Cut masks along one line: how the mask number responds to changes

QUESTION

A line in an array of pitch 32 nm carries eight EUV block shapes. Each block interrupts the line, so it acts as a cut. Two blocks may share a mask if their distance is at least D = 45 nm. How does the minimum mask number change if

1. the limit D is raised or lowered by 9 nm,
2. all positions along the line shrink by a common factor,
3. one block moves by 8 nm,
4. one more block is placed on the same line,
5. one more block is placed on the neighbouring line, and the pitch is then increased?

Each change starts again from the original layout.

CONVENTIONS AND DATA

Distances are measured from centre to centre. A distance equal to D is allowed. Two blocks closer than D are said to conflict and need different masks. Blocks on different masks put no condition on each other. In changes 1 to 4 the neighbouring lines carry no blocks.

The layout is a made-up exercise. Its centres, numbered from left to right, are:

x₁ = 10 nm
x₂ = 40 nm
x₃ = 72 nm
x₄ = 96 nm
x₅ = 122 nm
x₆ = 170 nm
x₇ = 200 nm
x₈ = 246 nm

THE RESULT

Let n blocks have positions x₁ < x₂ < … < xₙ on one line. They fit on k masks if and only if

x_(i+k) − x_i ≥ D for every i from 1 to n − k.

For k ≥ n there is nothing to check, since each block can have its own mask.

Why the condition is needed: suppose x_(i+k) − x_i < D for some i. The k + 1 blocks from i to i + k then lie within a length shorter than D. Every two of them conflict, so they need k + 1 masks.

Why it is enough: put block i on mask i mod k. Two different blocks on the same mask have indices i and i + mk, with m ≥ 1. Because the positions are ordered, x_(i+mk) − x_i ≥ x_(i+k) − x_i ≥ D. No mask contains a conflict.

FROM THE RESULT TO A RESPONSE

Define the k-th span as the smallest distance between blocks whose indices differ by k:

s_k = min over i of [x_(i+k) − x_i].

The blocks fit on k masks exactly when s_k ≥ D. The spans grow with k. To see this, take the i that gives s_(k+1). Then s_(k+1) = x_(i+k+1) − x_i > x_(i+k) − x_i ≥ s_k. With s₀ = 0, the minimum mask number is therefore the k for which

s_(k−1) < D ≤ s_k.

For the layout above:

s₁ = 24 nm, between blocks 3 and 4
s₂ = 50 nm, between blocks 3 and 5
s₃ = 82 nm, between blocks 2 and 5

Since s₁ < D ≤ s₂, the starting point is two masks: odd blocks on one, even blocks on the other. Five pairs conflict: 1–2, 2–3, 3–4, 4–5 and 6–7.

The mask number is a whole number, so it responds in steps. A change has no effect on it until a span and the limit pass each other. The distance to the next step up is s₂ − D = 5 nm. The distance to the next step down is D − s₁ = 21 nm.

CHANGE 1: THE LIMIT

Reasoning. A larger D keeps all existing conflicts and may add new ones, so the mask number cannot fall. A smaller D cannot raise it. The step up is closer than the step down. A change of 9 nm exceeds the first distance and falls short of the second, so equal changes in opposite directions have unequal effects.

Calculation. Raised limit: D = 54 nm. This is above s₂ and below s₃, so three masks are needed. The effect is +1. Blocks 3, 4 and 5 now conflict with each other, and the assignment i mod 3 resolves the layout.

Lowered limit: D = 36 nm. This is still above s₁ and below s₂, so two masks are needed. The effect is 0. A single mask would require D ≤ 24 nm.

CHANGE 2: A COMMON SHRINK

Reasoning. Multiply all positions by λ > 0 and keep D. Every span becomes λs_k, and the test becomes λs_k ≥ D, or s_k ≥ D/λ. A shrink with λ < 1 thus acts like a larger limit D/λ in the original layout. Its effect is zero or positive. Two masks remain enough as long as

λ ≥ D/s₂ = 0.90.

Calculation. For λ = 0.95, the second span becomes 47.5 nm. It remains above D, so the effect is 0.

For λ = 0.85, it becomes 42.5 nm and falls below D. The third span becomes 69.7 nm and stays above D. Three masks are needed, and the effect is +1.

The plot below shows the first three scaled spans λs_k against λ, with the limit held at D = 45 nm. Between the two marked factors, λ = 0.95 and λ = 0.85, the second span drops below the limit, and the mask number rises from two to three. Over the plotted range the first span stays below the limit and the third stays above it, so no other step occurs.

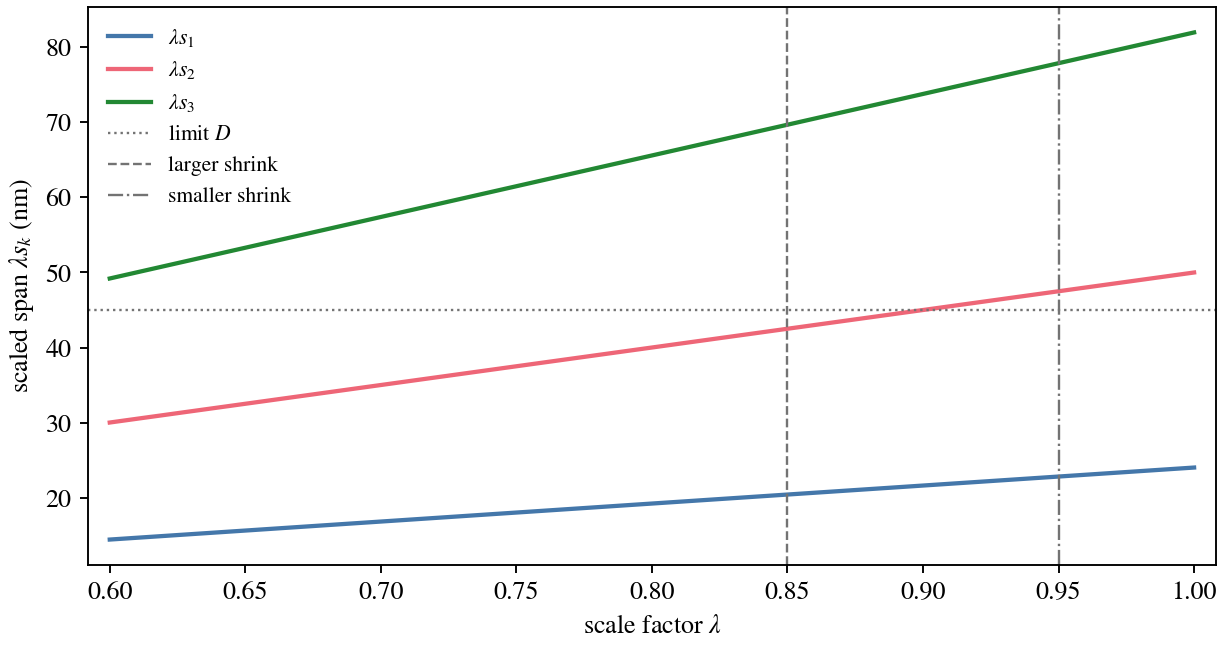

CHANGE 3: ONE BLOCK MOVES

Reasoning. Let block j move to the left by δ without passing a neighbour. In the two-mask test, block j appears in two distances at most:

x_j − x_(j−2), which shrinks by δ,
x_(j+2) − x_j, which grows by δ.

The gaps to its direct neighbours do not appear. The tightest gap in the layout, between blocks 3 and 4, can therefore become tighter without costing a mask. Moving block 5 to the left is different, because block 5 is an end of the smallest second span. That move costs a mask once δ > s₂ − D = 5 nm.

Calculation. Move block 4 to the left by 8 nm. The gap between blocks 3 and 4 drops from 24 nm to 16 nm. The distance that matters, from block 2 to block 4, drops to 48 nm and remains above D. The effect is 0.

Now start again and move block 5 to the left by the same amount. The distance from block 3 to block 5 drops to 42 nm, below D. Two masks no longer suffice. The smallest third span is now the distance from block 2 to block 5, 74 nm, which is above D. Three masks are enough, and the effect is +1.

CHANGE 4: ONE MORE BLOCK ON THE SAME LINE

Reasoning. Adding a block removes no conflict, so the mask number cannot fall. The new block can be given a mask of its own, so the number rises by 1 at most.

To see which case occurs, put the new block at y between x_i and x_(i+1). With two masks, three distances have to be tested anew, where the blocks exist:

y − x_(i−1) ≥ D
x_(i+1) − x_i ≥ D
x_(i+2) − y ≥ D

The middle condition does not contain y. If the two old neighbours conflict, no position between them avoids a third mask. Each of the five conflicting pairs therefore encloses a gap in which a new block costs a mask.

Calculation. Place the new block at y = 84 nm, between blocks 3 and 4. These blocks are 24 nm apart, less than D. The effect is +1.

Now consider the gap between blocks 5 and 6. It measures 48 nm, so the middle condition holds. The other two conditions give the window

x₄ + D ≤ y ≤ x₇ − D,

which runs from 141 nm to 155 nm. A block at y = 146 nm lies inside it, and the effect is 0. The width of this window is x₇ − x₄ − 2D = 14 nm. It shrinks by twice the amount added to D, as long as D ≤ x₆ − x₅ and both ends lie between blocks 5 and 6.

CHANGE 5: A BLOCK ON THE NEIGHBOURING LINE

Reasoning. The new block is off the original line, so the ordered one-line condition does not cover it. Two parts of the argument still apply: mutually conflicting blocks need different masks, and a new block raises the mask number by 1 at most.

Let p be the pitch and Δx the separation along the lines. The distance between the new block and an old one is √(Δx² + p²). For p < D they conflict exactly when

|Δx| < r, with r = √(D² − p²).

A larger pitch reduces r. With the positions along the lines fixed, it can remove conflicts but cannot create them. The mask number can therefore fall or stay the same as p grows.

Calculation. At p = 32 nm the reach is r = 31.6 nm. Put the new block at y = 80 nm on the neighbouring line. Its separations along the line are 8 nm from block 3 and 16 nm from block 4. It conflicts with both, and they conflict with each other. Three masks are needed, and the effect is +1.

The conflict with block 4 ends when the pitch reaches

p* = √(D² − (x₄ − y)²) = 42.1 nm.

At p = 43 nm the reach is 13.3 nm. The new block conflicts with block 3 but with no other block. It can share the even mask with block 4, at a distance of 45.9 nm. Two masks are enough again. Relative to the added block at the original pitch, the effect of the larger pitch is −1.

SUMMARY OF EFFECTS ON THE MASK NUMBER

Limit raised by 9 nm: +1
Limit lowered by 9 nm: 0
Positions scaled by 0.95: 0
Positions scaled by 0.85: +1
Block 4 moved left by 8 nm: 0
Block 5 moved left by 8 nm: +1
New block between blocks 3 and 4: +1
New block at 146 nm, between blocks 5 and 6: 0
New block on the neighbouring line at 80 nm: +1
Pitch then increased to 43 nm: −1

For changes on one line, the procedure is the same each time. Find the distances between direct neighbours after the change and compare the smallest with D. If it is at least D, one mask suffices. If it is smaller, compare the smallest distance between second neighbours with D: if that is at least D, two masks suffice. Otherwise continue with third neighbours and so on, until the test is passed or each block has its own mask.